Bifluoride in an acid water film: its concentration and its changing order in free HF

PROBLEM

In a model of vapour etching, an oxide surface is covered by a water film in equilibrium with a gas that contains hydrogen fluoride. The film holds free HF at the concentration h = 1 mol/L. "Free" means the neutral, undissociated molecule, so fluorine bound in ions is not counted in h. The gas keeps h fixed by replacing the molecules that ionise, and h is proportional to the HF partial pressure p (Henry's law with a constant coefficient).

Write f = [F⁻] for the fluoride concentration and b = [HF₂⁻] for the bifluoride concentration, and let H⁺ stand for the hydrated proton. Two equilibria hold in the film:

HF ⇌ H⁺ + F⁻,   K₁ = [H⁺] f / h   (1)

HF + F⁻ ⇌ HF₂⁻,   K₂ = b / (h f)   (2)

Take the assumed values K₁ = 7 × 10⁻⁴ mol/L and K₂ = 4 L/mol. For the ion product of water, Kw = [H⁺][OH⁻], take the assumed value 10⁻¹⁴ mol²/L².

The model oxide recedes at a speed v given by an assumed rate law with one path through the neutral molecule and one through bifluoride:

v = α h + β b   (3)

The assumed coefficients are α = 0.02 nm·L/(mol·s) and β = 1 nm·L/(mol·s). All numerical results below belong to this model and its assumed parameters.

The premises are these.

1. The film is a uniform, ideal solution at fixed temperature. All activity coefficients and the activity of water are set to 1, so K₁, K₂ and Kw do not depend on h.

2. The solutes are HF, H⁺, F⁻ and HF₂⁻. Hydroxide is left out in parts (a) to (d) and included in part (e).

3. The film is electrically neutral. The oxide surface carries no charge, and no other acid, base or salt is present.

4. Etching does not disturb the equilibria, and its products do not remain in the film.

Tasks:

(a) Derive f, b and [H⁺] as functions of h. Evaluate them, together with the total concentration of dissolved fluorine.

(b) Derive the local order n = d ln b / d ln h. Find its limits for small and large K₂h and its value in the given film.

(c) The HF partial pressure is doubled. By what factor does b rise, and what would fixed power laws predict?

(d) Find the etch speed and its order in p.

(e) Include the self-ionisation of water. Bound the change that it makes to b and n, and find the range of h in which the order 3/2 applies.

SOLUTION

(a) The concentrations

With h fixed there are three unknowns, f, b and [H⁺]. The two equilibria give two equations, and charge neutrality gives the third. Define

x = K₂ h,

which is a pure number because K₂ is in L/mol and h in mol/L. Equation (2) then reads b = x f, so x is the ratio of bifluoride to fluoride.

Both anions carry one negative charge, and neutrality requires

[H⁺] = f + b = f (1 + x).   (4)

Inserting (4) into (1) gives K₁ h = f² (1 + x). A concentration cannot be negative, so we take the positive root:

f = √[K₁ h / (1 + K₂ h)].   (5)

Multiplying by x gives the bifluoride concentration,

b = K₂ h √[K₁ h / (1 + K₂ h)],   (6)

and multiplying (5) by 1 + x gives the proton concentration,

[H⁺] = √[K₁ h (1 + K₂ h)].   (7)

The product K₁h has the unit mol²/L², so each square root has the unit mol/L.

For the given film:

x = 4 L/mol × 1 mol/L = 4

K₁h = 7 × 10⁻⁴ mol/L × 1 mol/L = 7.00 × 10⁻⁴ mol²/L²

f = √(7.00 × 10⁻⁴ mol²/L² / 5) = 0.0118 mol/L

b = 4 × 0.01183 mol/L = 0.0473 mol/L

[H⁺] = 5 × 0.01183 mol/L = 0.0592 mol/L

Substituting back into (1) gives [H⁺] f / h = 7.00 × 10⁻⁴ mol/L, which is K₁.

Bifluoride is the more abundant anion in this film. Its share of all anions is

φ = b / (f + b) = x / (1 + x) = 0.800.   (8)

Each bifluoride ion contains two fluorine atoms, so the total concentration of dissolved fluorine is

c = h + f + 2b = 1.106 mol/L.

This is the amount of HF per volume that the film has taken from the gas. It exceeds the free concentration by 10.6 %. The variable in (5) to (7) is h, and c must not be put in its place.

(b) The order in free HF

The local order is the slope of b against h on logarithmic axes, n = (h/b) db/dh. A small relative change in h produces n times that relative change in b. Since h is proportional to p, n is also the order of b in the HF partial pressure.

Equation (6) is a constant times h^(3/2) times (1 + K₂h)^(−1/2). The first power contributes 3/2 to the logarithmic slope. For the second we need

d ln(1 + K₂h) / d ln h = K₂h / (1 + K₂h) = φ.

The order is therefore

n = 3/2 − φ/2 = 1 + 1 / [2(1 + K₂h)].   (9)

Differentiating once more gives

dn / d ln h = −x / [2(1 + x)²],

which is negative for every positive x. The order thus falls steadily, from 3/2 as x → 0 to 1 as x → ∞.

Both limits follow from the way fluoride responds to h in the product b = K₂ h f.

For x ≪ 1, fluoride balances the proton charge. Then [H⁺] ≈ f, equation (1) gives f ≈ √(K₁h), and b approaches

b_low = K₂ h √(K₁h).   (10)

One power of h comes from the HF molecule that binds to fluoride, and half a power comes from the fluoride itself.

For x ≫ 1, bifluoride balances the proton charge. Adding the reactions (1) and (2) gives 2 HF ⇌ H⁺ + HF₂⁻, with [H⁺] b = K₁K₂ h². With [H⁺] ≈ b, the bifluoride concentration approaches

b_high = h √(K₁K₂).   (11)

In this limit (5) levels off at f = √(K₁/K₂) = 0.0132 mol/L. Fluoride no longer grows with h, and the extra half power is lost.

Squaring and inverting (6) joins the two limits in one relation:

1/b² = 1/b_low² + 1/b_high².

Each limiting form therefore lies above b. In the given film b_low = 0.106 mol/L and b_high = 0.0529 mol/L, against b = 0.0473 mol/L.

The two limiting forms cross at x = 1, that is, at h = 1/K₂ = 0.250 mol/L. There the two anions are equally abundant and n = 5/4. The constant K₁ is absent from (9): it scales b but does not move the crossover.

By (9), φ is also the fraction of the fall from 3/2 to 1 that the order has completed. One tenth is completed at x = 1/9, or h = 0.0278 mol/L, and nine tenths at x = 9, or h = 2.25 mol/L.

For the given film,

n = 3/2 − 0.800/2 = 1.100.

Equations (5), (6) and (9) give the following values across the crossover.

h (mol/L) ; x ; f (mol/L) ; b (mol/L) ; n
0.001 ; 0.00400 ; 8.35 × 10⁻⁴ ; 3.34 × 10⁻⁶ ; 1.498
0.01 ; 0.0400 ; 0.00259 ; 1.04 × 10⁻⁴ ; 1.481
0.1 ; 0.400 ; 0.00707 ; 0.00283 ; 1.357
0.250 ; 1 ; 0.00935 ; 0.00935 ; 1.250
1 ; 4 ; 0.0118 ; 0.0473 ; 1.100
2 ; 8 ; 0.0125 ; 0.0998 ; 1.056

(c) Doubling the pressure

Doubling p doubles both h and x. In the ratio of (6) at the two concentrations, the constant prefactor cancels and leaves

b(2h) / b(h) = 2^(3/2) √[(1 + x) / (1 + 2x)],   (12)

where x is the value before the change. With x = 4 the factor is 2.108, and b rises from 0.0473 mol/L to 0.0998 mol/L.

A fixed order 3/2 would predict the factor 2.828, which is 34 % too high. A fixed order 1 would predict the factor 2, which is 5.1 % too low. Holding the order at its starting value of 1.100 would give 2.144, which is 1.7 % too high, because the order keeps falling during the change.

The order deduced from the two end points is

n_mean = ln[b(2h)/b(h)] / ln 2 = 1.076.

Since ln[b(2h)/b(h)] is the integral of n over ln h, n_mean is the average of the local order over that logarithmic interval. It accordingly lies between the starting value 1.100 and the final value 1.056.

(d) The etch speed of the model oxide

The two terms of (3) are

α h = 0.02 nm·L/(mol·s) × 1 mol/L = 0.0200 nm/s,

β b = 1 nm·L/(mol·s) × 0.0473 mol/L = 0.0473 nm/s.

Their sum is v = 0.0673 nm/s. The bifluoride path carries the fraction w = βb/v = 0.703 of the etching.

To find the order of v, apply h d/dh to (3). The first term is of order 1 and the second of order n, so

h dv/dh = α h + n β b.

Dividing by v, and using d ln p = d ln h, gives

d ln v / d ln p = (1 − w) + n w = 1 + w / [2(1 + K₂h)].   (13)

For the given film this order is 1.070. It is within one tenth of 1, although bifluoride carries more than half of the etching. For large K₂h, equation (13) tends to 1 whatever the value of w, because both terms of (3) become proportional to h. An etch speed proportional to the HF pressure therefore does not identify the neutral molecule as the reacting species in this model.

(e) The self-ionisation of water

With hydroxide included, neutrality reads

[H⁺] = f + b + [OH⁻].

The equilibria express each anion through the proton concentration: f = K₁h/[H⁺], b = K₁K₂h²/[H⁺] and [OH⁻] = Kw/[H⁺]. Inserting these and multiplying by [H⁺] gives

[H⁺]² = K₁h (1 + x) + Kw = K₁h (1 + x)(1 + δ),

where the pure number δ is defined by

δ = Kw / [K₁h (1 + x)].   (14)

The proton concentration is larger than (7) by the factor √(1 + δ). At fixed h, bifluoride is inversely proportional to [H⁺], so its corrected concentration is

b_w = b / √(1 + δ),   (15)

with b still given by (6). The function (1 + δ)^(−1/2) is convex and lies above its tangent 1 − δ/2. The relative decrease in bifluoride is therefore less than δ/2.

From (14), d ln δ / d ln h = −(1 + 2x)/(1 + x). The logarithmic slope of (15) is then

n_w = n + [δ / (1 + δ)] × (1 + 2x) / [2(1 + x)].   (16)

The last factor lies between 1/2 and 1, so the order rises by less than δ.

For the given film,

δ = 10⁻¹⁴ mol²/L² / (0.00350 mol²/L²) = 2.86 × 10⁻¹².

The value of δ grows as h falls, so its largest value in the table is that of the first row, 1.42 × 10⁻⁸. In every row, both the relative change in b and the change in n are less than one part in a million.

As h → 0, however, δ grows without bound while x → 0, and (16) tends to 3/2 + 1/2 = 2. In that limit water fixes [H⁺] at √Kw, and b = K₁K₂h²/[H⁺] is proportional to h². The order 3/2 thus needs both δ ≪ 1 and x ≪ 1, which is the range

Kw/K₁ ≪ h ≪ 1/K₂.

With the assumed constants, the lower bound is 1.43 × 10⁻¹¹ mol/L and the upper bound is 0.250 mol/L. The given film, at h = 1 mol/L, lies above the upper bound. Under premises 1 to 4 it contains 0.0473 mol/L of bifluoride, and the local order of 1.100 is closer to 1 than to 3/2.

The order falls in two steps as h rises, from 2 to 3/2 around Kw/K₁ and from 3/2 towards 1 around 1/K₂, with a wide plateau between them. The curves show n_w from (16) and n from (9) against h on a logarithmic axis, with K₁, K₂ and Kw held at their assumed values. They separate only near and below the first step, where n stays at 3/2 because it leaves out hydroxide.

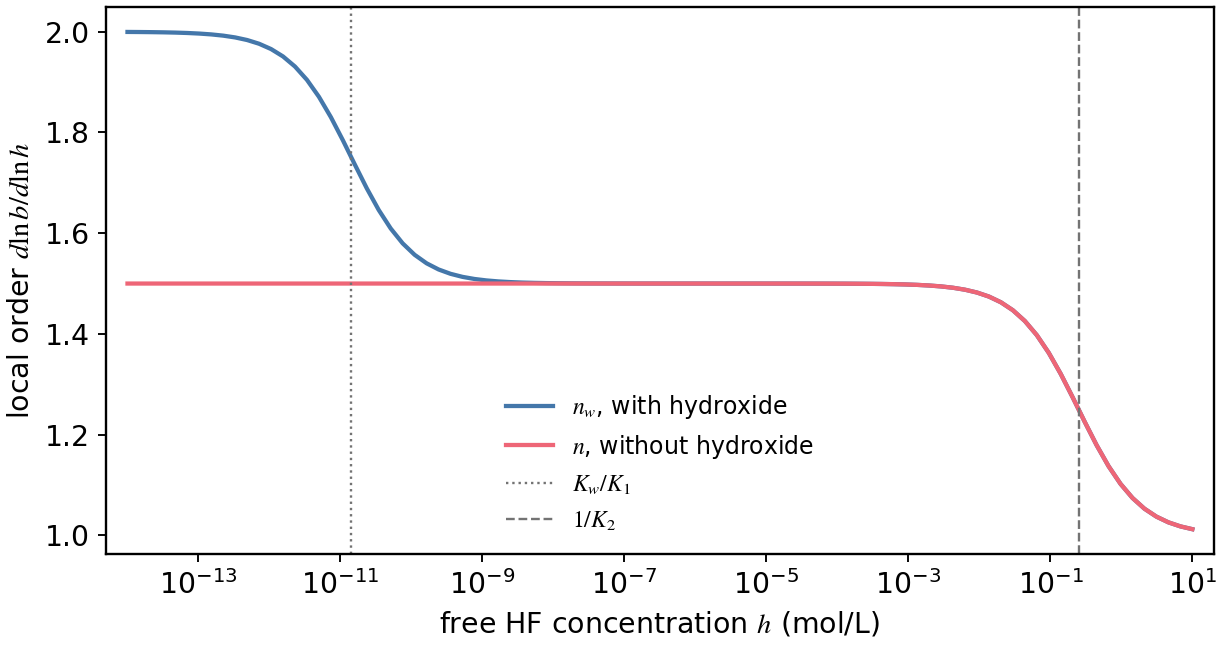

